# Recombinative majority depletion: a one-cell model

Adding holes to an n-type semiconductor can lower its conductivity. This happens when recombination restores $np=n_i^2$ before the space charge has drifted away. One cell with two carrier densities contains the whole effect and can be solved in closed form.

## General statement

Let $n_0$ and $p_0$ be the equilibrium densities of electrons and holes, with $n_0p_0=n_i^2$ (non-degenerate carriers). A hole density $\delta P$ is added without electrons. Two times matter:

- $\tau_0$, the time in which recombination restores $np=n_i^2$;
- $\tau_d=\varepsilon/\sigma_0$, the dielectric relaxation time, in which drift removes space charge. Here $\varepsilon$ is the permittivity and $\sigma_0$ the equilibrium conductivity.

For $\tau_0\ll\tau_d$, small $\delta P$ and times between the two,

$$\delta n=-\frac{n_0}{n_0+p_0}\,\delta P,\qquad \delta p=\frac{p_0}{n_0+p_0}\,\delta P .$$

With mobilities $\mu_n,\mu_p$ and elementary charge $q>0$, the conductivity $\sigma=q(\mu_n n+\mu_p p)$ changes by

$$\delta\sigma=-q\,\delta P\,\frac{\mu_n n_0-\mu_p p_0}{n_0+p_0}.$$

It falls if $\mu_n n_0>\mu_p p_0$. Larger injection takes it down to

$$\sigma_{\min}=2qn_i\sqrt{\mu_n\mu_p}\quad\text{at}\quad n=n_i\sqrt{\mu_p/\mu_n}.$$

## The cell

The premises are:

1. The charge on dopants and deep levels is fixed. A later section lifts this premise.
2. Transport is by drift; diffusion is left out.
3. The net recombination rate is $R=\gamma(np-n_i^2)$ with $\gamma>0$. If $\gamma$ depends on $n$ and $p$, its equilibrium value enters the linear equations, because the bracket vanishes at equilibrium.
4. The starting point is uniform and free of field.

The space charge is $\rho=q(\delta p-\delta n)$, and Gauss's law gives $\nabla\cdot\mathbf E=\rho/\varepsilon$. To first order the electron current is $q\mu_n n_0\mathbf E$ and the hole current is $q\mu_p p_0\mathbf E$. With $\nu_n=q\mu_n n_0/\varepsilon$ and $\nu_p=q\mu_p p_0/\varepsilon$, the continuity equations become

$$\dot{\delta n}=\nu_n(\delta p-\delta n)-\gamma(p_0\delta n+n_0\delta p),$$

$$\dot{\delta p}=-\nu_p(\delta p-\delta n)-\gamma(p_0\delta n+n_0\delta p).$$

This is a two-by-two linear system. Two combinations untangle it: the charge $u=\delta p-\delta n$, and $w=p_0\delta n+n_0\delta p$, which is the first-order change of $np$. They obey

$$\dot u=-\frac{u}{\tau_d},\qquad \dot w=-\frac{w}{\tau_0}+(\nu_n p_0-\nu_p n_0)\,u,$$

$$\frac1{\tau_d}=\nu_n+\nu_p,\qquad \frac1{\tau_0}=\gamma(n_0+p_0).$$

Recombination removes electrons and holes in pairs, so it drops out of the equation for $u$. The two decay rates of the cell are therefore $1/\tau_0$ and $1/\tau_d$.

## Closed solution

At $t=0$ the cell has $\delta n=0$ and $\delta p=\delta P$, hence $u=\delta P$ and $w=n_0\delta P$. For $\tau_0\neq\tau_d$,

$$u=\delta P\,e^{-t/\tau_d},$$

$$w=\delta P\left[n_0e^{-t/\tau_0}+\kappa\left(e^{-t/\tau_d}-e^{-t/\tau_0}\right)\right],\qquad \kappa=\frac{\nu_n p_0-\nu_p n_0}{1/\tau_0-1/\tau_d}.$$

The densities follow from

$$\delta n=\frac{w-n_0u}{n_0+p_0},\qquad \delta p=\frac{w+p_0u}{n_0+p_0}.$$

**Recombination first.** Let $\tau_0\to0$ at fixed $t>0$. Both $\kappa$ and $e^{-t/\tau_0}$ vanish, so $w\to0$ and

$$\delta n\to-\frac{n_0}{n_0+p_0}\,\delta P\,e^{-t/\tau_d},\qquad \delta p\to\frac{p_0}{n_0+p_0}\,\delta P\,e^{-t/\tau_d}.$$

For $t\ll\tau_d$ this is the general statement. The depletion then fades with $\tau_d$, as the charge that sustains it drifts away.

**Neutrality first.** Let $\gamma\to0$, so that $\tau_0\to\infty$, and then let $t\gg\tau_d$. Now $u\to0$, and

$$\delta n=\delta p=\frac{\nu_n}{\nu_n+\nu_p}\,\delta P .$$

Both densities rise, and so does the conductivity. The two limits give opposite signs of $\delta n$.

## Numbers for a high-resistivity cell

The setting is a compensated CdZnTe crystal with a resistivity of 10¹⁰ Ω cm. The cell takes over this resistivity. Its other parameters are assumed, so the results below belong to the model:

| Assumed parameter | Value |
|---|---|
| $\mu_n$ | 1000 cm²/(V s) |
| $\mu_p$ | 50 cm²/(V s) |
| $n_i$ | 2 × 10⁵ cm⁻³ |
| $\varepsilon/\varepsilon_0$ | 11 |
| $\tau_0$ | 10⁻⁶ s |
| $\delta P$ | 10⁴ cm⁻³ |

The resistivity fixes $\mu_n n_0+\mu_p n_i^2/n_0=\sigma_0/q$, a quadratic equation for $n_0$. Its larger root describes the n-type cell:

$$n_0=\frac{\sigma_0/q+\sqrt{(\sigma_0/q)^2-4\mu_n\mu_p n_i^2}}{2\mu_n}.$$

This gives $n_0$ = 6.21 × 10⁵ cm⁻³ and $p_0$ = 6.44 × 10⁴ cm⁻³. The dielectric relaxation time is $\tau_d$ = 9.74 ms, so $\tau_0/\tau_d$ = 1.03 × 10⁻⁴, and recombination comes first.

A convenient time between the two is their geometric mean, $t_m=\sqrt{\tau_0\tau_d}$ = 0.0987 ms. The closed solution at $t_m$ compares with the general statement as follows:

| Quantity | General statement | Cell at $t_m$ |
|---|---|---|
| $\delta n$ (cm⁻³) | −9060 | −8969 |
| $\delta p$ (cm⁻³) | 940.0 | 930.6 |
| $\delta\sigma/\sigma_0$ (percent) | −1.444 | −1.429 |

The ratio of the two values of $\delta n$ is 0.98991. The factor $e^{-t_m/\tau_d}$ is 0.98992, which accounts for the difference: by $t_m$, a little of the charge has already drifted away.

If neutrality came first, the same injection would give $\delta n=\delta p$ = 9950 cm⁻³ and raise the conductivity by 1.67 percent.

## Large injection and the minimum

Now freeze the space charge, which is the limit $\tau_d/\tau_0\to\infty$, and let $\delta P$ be of any size. Pairwise recombination conserves

$$z=n-p=n_0-p_0-\delta P .$$

Together with $np=n_i^2$ this gives the final densities

$$n=\frac{z+\sqrt{z^2+4n_i^2}}{2},\qquad p=\frac{-z+\sqrt{z^2+4n_i^2}}{2}.$$

The derivative of $n$ with respect to $\delta P$ is $-n/(n+p)$. At $\delta P=0$ this is the linear result again. For the small injection in the table of parameters, the square-root formula gives $\delta n$ = −9047 cm⁻³.

The minimum follows from the inequality of arithmetic and geometric means:

$$\mu_n n+\mu_p\frac{n_i^2}{n}\ge2n_i\sqrt{\mu_n\mu_p},$$

with equality when both terms are equal, that is at $n=n_i\sqrt{\mu_p/\mu_n}$ and $p=n_i\sqrt{\mu_n/\mu_p}$. At the minimum, electrons and holes carry equal shares of the current. The injection that leads there is

$$\delta P_{\min}=n_0-p_0+n_i\left(\sqrt{\frac{\mu_n}{\mu_p}}-\sqrt{\frac{\mu_p}{\mu_n}}\right).$$

Beyond it the conductivity rises. It regains $\sigma_0$ when the two terms of the sum have changed places: $\mu_n n=\mu_p p_0$ and $\mu_p p=\mu_n n_0$. Four points mark the path of the cell:

| Final state | $\delta P$ (cm⁻³) | $n$ (cm⁻³) | $p$ (cm⁻³) | $\sigma/\sigma_0$ |
|---|---|---|---|---|
| Equilibrium | 0 | 6.21 × 10⁵ | 6.44 × 10⁴ | 1 |
| Equal densities | 5.57 × 10⁵ | 2 × 10⁵ | 2 × 10⁵ | 0.336 |
| Minimum | 1.41 × 10⁶ | 4.47 × 10⁴ | 8.94 × 10⁵ | 0.143 |
| Back at $\sigma_0$ | 1.30 × 10⁷ | 3220 | 1.24 × 10⁷ | 1 |

Since $\sqrt{z^2+4n_i^2}$ is a convex function of $z$, so is $\sigma$. The conductivity therefore lies below $\sigma_0$ everywhere between the first and the last row.

Between the second and third rows holes outnumber electrons, yet further holes still lower the conductivity. The criterion compares $\mu_n n$ with $\mu_p p$, not $n$ with $p$.

The plot below shows $\sigma/\sigma_0$ and its electron and hole parts against $\delta P$ with the space charge frozen, for an equilibrium resistivity of 10¹⁰ Ω cm, $\mu_n$ = 1000 cm²/(V s), $\mu_p$ = 50 cm²/(V s) and $n_i$ = 2 × 10⁵ cm⁻³. The total falls as long as the electron part is the larger one, reaches its minimum where the two parts cross, and then rises with the hole part until it passes $\sigma_0$ again.

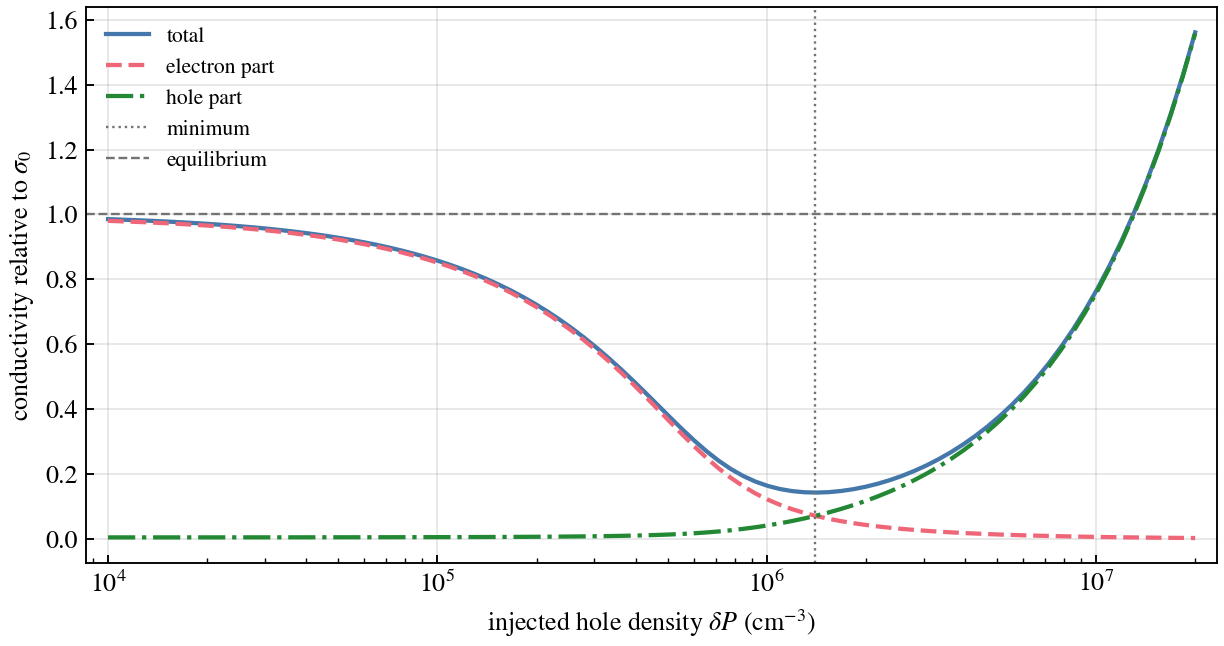

## If a deep level can change its charge

Premise 1 can be replaced. Let a level of density $N_t$ have the equilibrium electron occupation $f$, and let it exchange carriers with both bands until a single Fermi level describes $n$, $p$ and the occupation. This must again happen before the space charge drifts away.

Let the Fermi level move by $\eta k_BT$ relative to the band edges. To first order in $\eta$,

$$\delta n=n_0\eta,\qquad \delta p=-p_0\eta,\qquad \delta n_t=N_tf(1-f)\,\eta .$$

Charge conservation now reads $\delta p-\delta n-\delta n_t=\delta P$, so

$$\eta=-\frac{\delta P}{n_0+p_0+N_tf(1-f)} .$$

The ratio $\delta n/\delta p=-n_0/p_0$ and the criterion $\mu_n n_0>\mu_p p_0$ are unchanged. The size of the effect shrinks by the factor

$$\frac{n_0+p_0}{n_0+p_0+N_tf(1-f)} .$$

For an assumed half-filled level with $N_t$ = 10¹² cm⁻³ this factor is 2.74 × 10⁻⁶. In such a cell the level takes up nearly all of the injected charge. The formulas of the general statement thus require that the charge stored in levels changes by much less than $\delta P$.

## Exercise

*Electrons of density $\delta N$ are injected into the original cell instead of holes. What happens to the conductivity while the charge is still in place?*

The conserved difference $n-p$ now grows by $\delta N$, so $\delta P$ is replaced by $-\delta N$. Then $\delta n=n_0\delta N/(n_0+p_0)$ and $\delta p=-p_0\delta N/(n_0+p_0)$. The holes are depleted, and because $\mu_n n_0>\mu_p p_0$ in this cell, the conductivity rises. With $\delta N$ = 10⁴ cm⁻³ the rise is 1.44 percent to first order.